\section*{Appendix: Error and optimal level probability of subset simulation for a memory column}

\subsection*{Problem}

\paragraph{The column.}
A model memory column consists of $250$ cells, each with two transistors in the read path. Its state is a vector $\mathbf v=(v_1,\dots,v_d)$ of $d=500$ threshold-voltage deviations. The $v_i$ are independent Gaussian variables with zero mean and an assumed standard deviation $\sigma=25\,\mathrm{mV}$. The read margin is assumed to be linear in them,
\begin{equation}
G(\mathbf v)=\bar G-\sum_{i=1}^{d}a_i v_i ,
\label{eq:margin}
\end{equation}
with an assumed mean $\bar G=180\,\mathrm{mV}$. The sensitivities $a_i$ are pure numbers, and a positive $a_i$ means that a raised threshold voltage lowers the margin. Their assumed values are $a_1=0.8$ and $a_2=0.6$ for the addressed cell, and $a_i=-0.03$ for each of the other $498$ transistors. The column fails when $G\le 0$, and $P$ denotes the probability of this event. One evaluation of $G$ for one vector $\mathbf v$ is called a run.

\paragraph{The estimator.}
Subset simulation with $m$ levels uses margin thresholds $\infty=t_0>t_1>\dots>t_m=0$, which are here fixed before any sample is drawn. They define the nested events $F_j=\{G\le t_j\}$, of which $F_0$ is certain and $F_m$ is the failure. Since $F_j$ is contained in $F_{j-1}$, the level probabilities $q_j$ multiply to $P$:
\begin{equation}
q_j=\Pr(F_j\mid F_{j-1})=\frac{\Pr(F_j)}{\Pr(F_{j-1})},
\qquad
P=\prod_{j=1}^{m}q_j .
\label{eq:levels}
\end{equation}
Level $j$ draws $N_j$ vectors from the distribution of $\mathbf v$ conditional on $F_{j-1}$. The fraction of them that lies in $F_j$ is the level estimate $\hat q_j$. The estimate of $P$ and its relative error $\delta$ are defined by
\begin{equation}
\hat P=\prod_{j=1}^{m}\hat q_j ,
\qquad
\delta^2=\frac{\mathrm E\bigl[(\hat P-P)^2\bigr]}{P^2},
\label{eq:estimator}
\end{equation}
where $\mathrm E$ is the expectation over repetitions of the whole sampling procedure.

\paragraph{The sampler.}
The sampler is a model defined by four premises.
\begin{enumerate}
\item[(A1)] The $N_j$ samples of level $j$ form $N_j/L$ mutually independent Markov chains of assumed length $L=10$. Every state of a chain, the first included, has the distribution conditional on $F_{j-1}$.
\item[(A2)] The indicators of $F_j$ at two states that lie $k$ steps apart in one chain have the correlation coefficient $\rho_k=r^k$. The assumed value $r=0.6$ holds at every level, the first included, and for every choice of thresholds.
\item[(A3)] The level estimates $\hat q_1,\dots,\hat q_m$ are mutually independent.
\item[(A4)] Each state costs one run, and the thresholds and the starting states are supplied at no further cost. The total number of runs is therefore $N_{\mathrm T}=\sum_j N_j$.
\end{enumerate}
The budget is $N_{\mathrm T}\le B=50000$ runs. All numerical results below belong to this model column and this model sampler.

\paragraph{Tasks.}
\begin{enumerate}
\item[(a)] Find $P$, and the number of runs with which direct sampling reaches the target error $\delta_{\mathrm t}=0.1$.
\item[(b)] Derive the relative variance of one level estimate.
\item[(c)] Derive $\delta$ for $m$ levels of equal probability $q$ with $N$ samples each.
\item[(d)] Find the $q$ that minimises the leading term of $\delta^2$ at fixed $N_{\mathrm T}$, and decide whether unequal levels can lower that term further.
\item[(e)] Choose $m$, $N$ and the thresholds for the column. Give the error reached within the budget and the number of runs needed to reach $\delta_{\mathrm t}$.
\item[(f)] Examine how the optimum depends on the constancy of the chain correlation in (A2) and on the independence in (A3).
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Failure probability and direct sampling.}
By Eq.~\eqref{eq:margin} the margin is a linear combination of independent Gaussian variables, so it is Gaussian with mean $\bar G$ and variance $s^2=\sigma^2\sum_i a_i^2$. The sum of the squared sensitivities is
\begin{equation}
\sum_{i=1}^{d}a_i^2=0.8^2+0.6^2+498\times(-0.03)^2=1.448,
\end{equation}
of which the unaddressed cells supply the fraction $0.309$. The standard deviation of the margin and the distance $\beta$ of the mean from failure, counted in standard deviations, are
\begin{equation}
s=25\,\mathrm{mV}\times\sqrt{1.448}=30.09\,\mathrm{mV},
\qquad
\beta=\frac{\bar G}{s}=\frac{180\,\mathrm{mV}}{30.09\,\mathrm{mV}}=5.983.
\end{equation}
The variable $(\bar G-G)/s$ is standard normal. With its upper tail written as $Q$, the distribution of the margin is
\begin{equation}
\Pr(G\le t)=Q\!\left(\frac{\bar G-t}{s}\right),
\qquad
Q(b)=\int_b^\infty\frac{e^{-z^2/2}}{\sqrt{2\pi}}\,dz=\frac12\operatorname{erfc}\frac{b}{\sqrt2}.
\label{eq:tail}
\end{equation}
Setting $t=0$ gives the failure probability and its negative natural logarithm,
\begin{equation}
P=Q(\beta)=1.10 \times 10^{-9},
\qquad
\Lambda\equiv-\ln P=20.63.
\label{eq:P}
\end{equation}

Direct sampling draws $n$ independent vectors and reports the fraction that fails. The number of failures is binomial, so this fraction has mean $P$ and variance $P(1-P)/n$. Its squared relative error is $(1-P)/(Pn)$, and the target requires
\begin{equation}
n=\frac{1-P}{P\,\delta_{\mathrm t}^2}=9.13 \times 10^{10}\ \text{runs}.
\label{eq:direct}
\end{equation}
Direct sampling with the budget $B$ has an expected number of failures $BP=5.48 \times 10^{-5}$ and a relative error of $135$.

\paragraph{(b) Variance of one level.}
Consider one chain of level $j$, and let $I_l$ equal 1 if its $l$th state lies in $F_j$ and 0 otherwise. By (A1) each $I_l$ has mean $q_j$ and variance $q_j(1-q_j)$, so $\mathrm E[\hat q_j]=q_j$. By (A2) the covariance of $I_l$ and $I_{l+k}$ is $q_j(1-q_j)\rho_k$.

Premises (A1) and (A2) are compatible. Take a chain that starts in the conditional distribution and at each step keeps its state with probability $r$, or else draws a new state independently from that distribution. After $k$ steps it has kept its state throughout with probability $r^k$, and otherwise it holds an independent draw. The covariance of the indicators is then $r^kq_j(1-q_j)$, whatever the thresholds.

The variance of the count $\sum_l I_l$ is the sum of the covariances of all $L^2$ ordered pairs of states. There are $L$ pairs with separation zero and $2(L-k)$ pairs with separation $k\ge1$. Hence
\begin{equation}
\operatorname{Var}\sum_{l=1}^{L}I_l
=q_j(1-q_j)\left[L+2\sum_{k=1}^{L-1}(L-k)\rho_k\right]
=L\,q_j(1-q_j)(1+\gamma),
\label{eq:count}
\end{equation}
where the correlation factor is defined as
\begin{equation}
\gamma=2\sum_{k=1}^{L-1}\left(1-\frac kL\right)\rho_k .
\label{eq:gammadef}
\end{equation}
The estimate $\hat q_j$ is the sum of $N_j/L$ independent counts of this kind, divided by $N_j$. Its variance is therefore Eq.~\eqref{eq:count} multiplied by $(N_j/L)/N_j^2$, and its relative variance is
\begin{equation}
\delta_j^2\equiv\frac{\operatorname{Var}\hat q_j}{q_j^2}
=\frac{1-q_j}{q_jN_j}\,(1+\gamma).
\label{eq:onelevel}
\end{equation}

For $\rho_k=r^k$ the sum in Eq.~\eqref{eq:gammadef} is a sum of finite geometric series, because the power $r^k$ occurs in $L-k$ of the partial sums $r+\dots+r^l$ with $l\le L-1$:
\begin{equation}
\sum_{k=1}^{L-1}(L-k)r^k=\sum_{l=1}^{L-1}\frac{r(1-r^l)}{1-r}
=\frac{r}{1-r}\left[L-\frac{1-r^L}{1-r}\right].
\end{equation}
Multiplication by $2/L$ gives
\begin{equation}
\gamma=\frac{2r}{1-r}-\frac{2r(1-r^L)}{L(1-r)^2}=3.000-0.745=2.255.
\label{eq:gamma}
\end{equation}
A chain of $10$ states thus gives the same variance as $L/(1+\gamma)=3.07$ independent samples. Since $r$ and $L$ are fixed, $\gamma$ is the same at all levels and does not depend on $q_j$.

\paragraph{(c) Error of the product.}
By (A3) the expectation of a product of level estimates is the product of their expectations. Applied to $\hat P$ and to $\hat P^2$, with $\mathrm E[\hat q_j^2]=q_j^2(1+\delta_j^2)$, this gives
\begin{equation}
\mathrm E[\hat P]=\prod_{j=1}^{m}q_j=P,
\qquad
\mathrm E[\hat P^2]=P^2\prod_{j=1}^{m}(1+\delta_j^2).
\end{equation}
The estimator is unbiased, and its squared relative error, defined in Eq.~\eqref{eq:estimator}, is
\begin{equation}
\delta^2=\prod_{j=1}^{m}(1+\delta_j^2)-1 .
\label{eq:product}
\end{equation}
Let $D=\sum_j\delta_j^2$. Multiplying out Eq.~\eqref{eq:product} yields $D$ plus products of two or more of the $\delta_j^2$, none of which is negative. The inequality $1+x\le e^x$, applied to each factor, bounds the product from above. Together these statements give
\begin{equation}
D\le\delta^2\le e^{D}-1 .
\label{eq:bounds}
\end{equation}
The difference $\delta^2-D$ is at most $e^D-1-D=D^2/2+O(D^3)$, so $D$ is the leading term of $\delta^2$ for $D\ll1$.

For equal levels, $q_j=q$ and $N_j=N$, Eqs.~\eqref{eq:onelevel} and \eqref{eq:product} become
\begin{equation}
\delta^2=\left(1+\frac Dm\right)^{m}-1,
\qquad
D=\frac{m(1-q)}{qN}\,(1+\gamma).
\label{eq:equal}
\end{equation}
For independent samples within each level, $\gamma=0$, the leading term is $m(1-q)/(qN)$. Chain correlation multiplies it by $1+\gamma$.

\paragraph{(d) Optimal level probability.}
Equal levels obey $q^m=P$ and $N=N_{\mathrm T}/m$. With $u=-\ln q>0$, the first condition reads $m=\Lambda/u$. In the minimisation $m$ and $N$ are treated as real numbers; whole numbers are restored in part (e). The number of levels enters $D$ twice, once as the number of terms and once through the division of the runs among the levels:
\begin{equation}
D=\frac{(1+\gamma)\,m^2}{N_{\mathrm T}}\,\frac{1-q}{q}
=\frac{(1+\gamma)\Lambda^2}{N_{\mathrm T}}\,\frac{1-q}{q(\ln q)^2}.
\label{eq:budget}
\end{equation}
At fixed $P$, $N_{\mathrm T}$ and $\gamma$ the quantity to be minimised is the last fraction. It is the case $p=2$ of the family
\begin{equation}
f_p(u)=\frac{e^u-1}{u^p},\qquad p>1,
\end{equation}
whose derivative is
\begin{equation}
f_p'(u)=\frac{e^u}{u^{p+1}}\,\varphi_p(u),
\qquad
\varphi_p(u)=u-p\,(1-e^{-u}).
\end{equation}
The function $\varphi_p$ vanishes at $u=0$ and has the negative slope $1-p$ there. It is strictly convex, since $\varphi_p''=pe^{-u}>0$, and it grows without bound as $u\to\infty$. It therefore has one positive zero $u_p^*$, and it is negative between $0$ and $u_p^*$ and positive beyond. Consequently $f_p$ falls up to $u_p^*$ and rises after it, so that $u_p^*$ is its global minimum.

The condition $\varphi_p=0$ can be rearranged to $(u-p)\,e^{u-p}=-pe^{-p}$. It is solved by the Lambert function $W$, defined by $W(x)e^{W(x)}=x$. For $p>1$ the argument $-pe^{-p}$ lies between $-1/e$ and $0$, where $W$ has two real branches. The lower branch has the value $-p$ and returns the zero at $u=0$. The principal branch $W_0$ gives the positive zero:
\begin{equation}
u_p^*=p+W_0(-pe^{-p}),
\qquad
q_p^*=e^{-u_p^*}=1-\frac{u_p^*}{p}=-\frac1p\,W_0(-pe^{-p}).
\label{eq:lambert}
\end{equation}
For $p=2$ we drop the index. The optimal level probability satisfies $\ln q^*=-2(1-q^*)$ and equals
\begin{equation}
q^*=-\tfrac12\,W_0(-2e^{-2})=0.2032,
\qquad
u^*=1.594.
\label{eq:qstar}
\end{equation}
It is independent of $P$, of $N_{\mathrm T}$ and of the constant $\gamma$. Substituting $(\ln q^*)^2=4(1-q^*)^2$ into Eq.~\eqref{eq:budget} gives the minimum,
\begin{equation}
f^*=f_2(u^*)=\frac{1}{4q^*(1-q^*)}=1.544,
\qquad
D_{\min}=\frac{(1+\gamma)f^*\Lambda^2}{N_{\mathrm T}}.
\label{eq:min}
\end{equation}
The width of the minimum follows from the two roots of $f_2(u)=1.1\,f^*$. Every level probability between $0.10$ and $0.36$ keeps $D$ within a factor $1.1$ of $D_{\min}$.

Now admit any number of levels, with arbitrary probabilities $q_j=e^{-u_j}$ and sample sizes $N_j$. Equation~\eqref{eq:levels} requires $\sum_ju_j=\Lambda$, and Eq.~\eqref{eq:onelevel} reads $\delta_j^2=(1+\gamma)(e^{u_j}-1)/N_j$. The Cauchy--Schwarz inequality gives
\begin{equation}
\frac{N_{\mathrm T}D}{1+\gamma}
=\Bigl(\sum_jN_j\Bigr)\Bigl(\sum_j\frac{e^{u_j}-1}{N_j}\Bigr)
\ge\Bigl(\sum_j\sqrt{e^{u_j}-1}\Bigr)^2 .
\end{equation}
Each term of the last sum satisfies $\sqrt{e^{u_j}-1}=u_j\sqrt{f_2(u_j)}\ge u_j\sqrt{f^*}$, so the sum is at least $\Lambda\sqrt{f^*}$. With Eq.~\eqref{eq:bounds} it follows that
\begin{equation}
\delta^2\ge D\ge\frac{(1+\gamma)f^*\Lambda^2}{N_{\mathrm T}} .
\label{eq:floor}
\end{equation}
Under (A1)--(A4), unequal levels therefore cannot bring $D$ below $D_{\min}$, and $D_{\min}$ is also a lower bound on the full $\delta^2$ of every design with the same $N_{\mathrm T}$.

\paragraph{(e) Design for the column.}
Equations~\eqref{eq:P} and \eqref{eq:qstar} give the real-valued optimum $m^*=\Lambda/u^*=12.95$. Because $f_2$ is monotonic on each side of its minimum, the best whole number of equal levels is one of the two neighbours of $m^*$. For $m=12$ the factor $f_2(\Lambda/m)$ is $1.550$, and for $m=13$ it is $1.544$. The second is smaller, so we choose
\begin{equation}
m=13,
\qquad
q=P^{1/m}=0.2045.
\end{equation}
The largest sample size that consists of whole chains and respects the budget is
\begin{equation}
N=L\left\lfloor\frac{B}{mL}\right\rfloor=3840.
\label{eq:N}
\end{equation}
Each level then has $384$ chains, and the total is $N_{\mathrm T}=49920$ runs.

Equal levels require $\Pr(F_j)=q^j$. By Eq.~\eqref{eq:tail} the thresholds are
\begin{equation}
t_j=\bar G-s\,b_j,
\qquad
Q(b_j)=q^j ,
\label{eq:thresholds}
\end{equation}
and the last one has $b_m=\beta$ and $t_m=0$, as required. Table~\ref{tab:thresholds} lists the solutions.

\begin{table}[ht]
\centering
\caption{Standardised thresholds $b_j$ and margin thresholds $t_j$ of the model column, from Eq.~\eqref{eq:thresholds}.}
\label{tab:thresholds}
\begin{tabular}{rcr|rcr}
\hline
$j$ & $b_j$ & $t_j$ (mV) & $j$ & $b_j$ & $t_j$ (mV)\\
\hline
1 & $0.826$ & $155.2$ & 8 & $4.522$ & $44.0$\\
2 & $1.730$ & $128.0$ & 9 & $4.847$ & $34.2$\\
3 & $2.384$ & $108.3$ & 10 & $5.153$ & $25.0$\\
4 & $2.920$ & $92.1$ & 11 & $5.443$ & $16.2$\\
5 & $3.384$ & $78.2$ & 12 & $5.719$ & $7.9$\\
6 & $3.797$ & $65.8$ & 13 & $5.983$ & $0$\\
7 & $4.174$ & $54.4$ & & & \\
\hline
\end{tabular}
\end{table}

For this design Eq.~\eqref{eq:equal} gives
\begin{equation}
D=\frac{13\times0.7955}{0.2045\times3840}\times3.255=0.0429,
\qquad
\delta=0.2091.
\end{equation}
This value lies between the limits $\sqrt D=0.2070$ and $\sqrt{e^D-1}=0.2093$ of Eq.~\eqref{eq:bounds}. The estimate $\hat P$ has mean $1.10 \times 10^{-9}$ and standard deviation $2.29 \times 10^{-10}$. By Eq.~\eqref{eq:floor}, no design within the budget has an error below $0.2068$, and the chosen design exceeds that bound by the factor $1.011$.

Table~\ref{tab:designs} repeats the calculation for other numbers of levels. The design with $13$ levels has the smallest error of those listed, both in the leading term and in the full expression.

The level probability $q$ is varied continuously in the figure, which shows $\delta$ and $\sqrt D$ from Eq.~\eqref{eq:equal} at fixed $P=1.10 \times 10^{-9}$, $\gamma=2.255$ and $N_{\mathrm T}=50000$ runs, with $m=-\Lambda/\ln q$ treated as real; the points are the errors $\delta$ of the tabulated designs. The leading term has a broad minimum at $q^*=0.203$, where it touches the lower bound $0.2068$ of Eq.~\eqref{eq:floor} and nearly coincides with the full error. Towards few levels (small $q$) and towards many (large $q$) both curves rise, and $\sqrt D$ increasingly underestimates $\delta$.

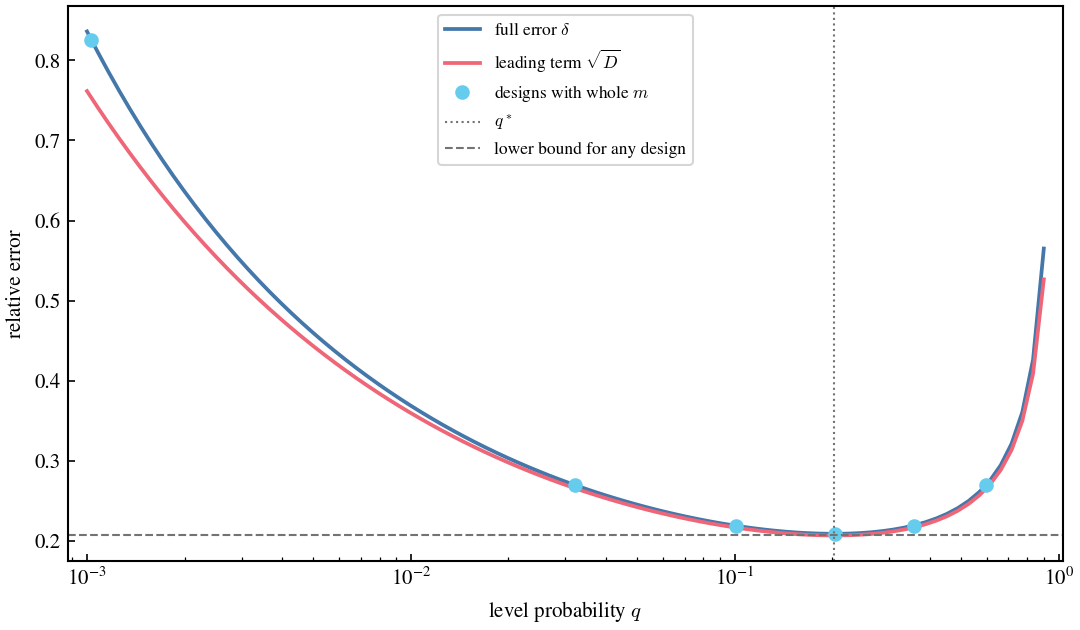

\begin{table}[ht]
\centering
\caption{Equal-level designs for the budget of $50000$ runs, with $q=P^{1/m}$, $N$ from Eq.~\eqref{eq:N} and the errors from Eq.~\eqref{eq:equal}.}
\label{tab:designs}
\begin{tabular}{rcrcc}
\hline
$m$ & $q$ & $N$ & $\sqrt D$ & $\delta$\\
\hline
3 & $0.00103$ & $16660$ & $0.754$ & $0.826$\\
6 & $0.0321$ & $8330$ & $0.266$ & $0.270$\\
9 & $0.101$ & $5550$ & $0.217$ & $0.219$\\
13 & $0.205$ & $3840$ & $0.207$ & $0.209$\\
20 & $0.356$ & $2500$ & $0.217$ & $0.219$\\
40 & $0.597$ & $1250$ & $0.265$ & $0.270$\\
\hline
\end{tabular}
\end{table}

To reach the target with the same thresholds, solve Eq.~\eqref{eq:equal} for $N$. The condition $\delta\le\delta_{\mathrm t}$ becomes
\begin{equation}
N\ge\frac{(1+\gamma)(1-q)}{q\left[(1+\delta_{\mathrm t}^2)^{1/m}-1\right]}=16531.9.
\label{eq:target}
\end{equation}
Rounding up to whole chains gives $N=16540$ and $N_{\mathrm T}=215020$ runs. This total is less than one per cent above the bound $(1+\gamma)f^*\Lambda^2/\delta_{\mathrm t}^2=213926$ runs that Eq.~\eqref{eq:floor} sets for any design. It is smaller than the cost of direct sampling, Eq.~\eqref{eq:direct}, by the factor $4.25 \times 10^{5}$.

As $P\to0$ at fixed $D$, the cost at the optimum grows as $(\ln P)^2$ by Eq.~\eqref{eq:min}, whereas the cost of direct sampling at fixed error grows as $1/P$. The number of variables $d$ does not appear in Eq.~\eqref{eq:equal}. Under (A1)--(A4), two columns with the same $P$, $r$ and $L$ therefore need the same number of runs for a given error, whatever their numbers of threshold variables.

\paragraph{(f) Dependence on the premises.}
First keep (A1), (A3) and (A4), but let the correlation factor common to the equal levels be a differentiable function $\gamma(u)$ of the level spacing. Equation~\eqref{eq:budget} still holds, and because $f_2'(u^*)=0$ its logarithmic derivative at $u^*$ is
\begin{equation}
\left.\frac{d\ln D}{du}\right|_{u^*}=\frac{\gamma'(u^*)}{1+\gamma(u^*)} .
\end{equation}
The value $q^*$ remains a stationary point if and only if $\gamma'(u^*)=0$. If $\gamma$ increases with $u$ at that point, a small increase of $q$ above $q^*$ lowers $D$; if it decreases, a small decrease of $q$ does so.

Next keep (A1), (A2) and (A4), but drop (A3). Write $\hat q_j=q_j(1+\varepsilon_j)$, where $\varepsilon_j$ has mean zero and the variance $\delta_j^2$ of Eq.~\eqref{eq:onelevel}. The relative deviation of the estimate is $\hat P/P-1=\prod_j(1+\varepsilon_j)-1$, and its part of first order in the $\varepsilon_j$ is $\varepsilon=\sum_j\varepsilon_j$. The covariance of $\varepsilon_j$ and $\varepsilon_l$ is at most $\delta_j\delta_l$, with equality for perfect positive correlation. For equal levels this gives
\begin{equation}
\operatorname{Var}\varepsilon\le\Bigl(\sum_j\delta_j\Bigr)^2=mD
=\frac{(1+\gamma)\Lambda^3}{N_{\mathrm T}}\,f_3(u).
\label{eq:correlated}
\end{equation}
For the design of part (e), the standard deviation of $\varepsilon$ is $0.207$ with independent levels and at most $0.746$ with arbitrary correlation between them. The bound in Eq.~\eqref{eq:correlated} carries one more power of $m$ than Eq.~\eqref{eq:budget}, so its minimum is given by Eq.~\eqref{eq:lambert} with $p=3$. It lies at $q_3^*=0.0595$, which corresponds to the real-valued level number $\Lambda/u_3^*=7.31$. With $N_{\mathrm T}=B$ the bound on the standard deviation of $\varepsilon$ is there $0.634$.

\paragraph{Result.}
For $m$ levels of equal probability $q$ with $N$ samples each, thresholds fixed in advance, mutually independent stationary chains within each level, mutually independent level estimates and a constant correlation factor $\gamma$, the squared relative error of subset simulation has the leading term $D=m(1-q)(1+\gamma)/(qN)$ and lies between $D$ and $e^D-1$. At fixed $P$ and a fixed total of $mN$ runs, $D$ is least where $(1-q)/[q(\ln q)^2]$ is least, at $q^*=0.203$. For the model column with $500$ threshold variables and $P=1.10 \times 10^{-9}$, a design with $13$ levels has the relative error $0.209$ with $49920$ runs and reaches the error $0.1$ with $215020$ runs.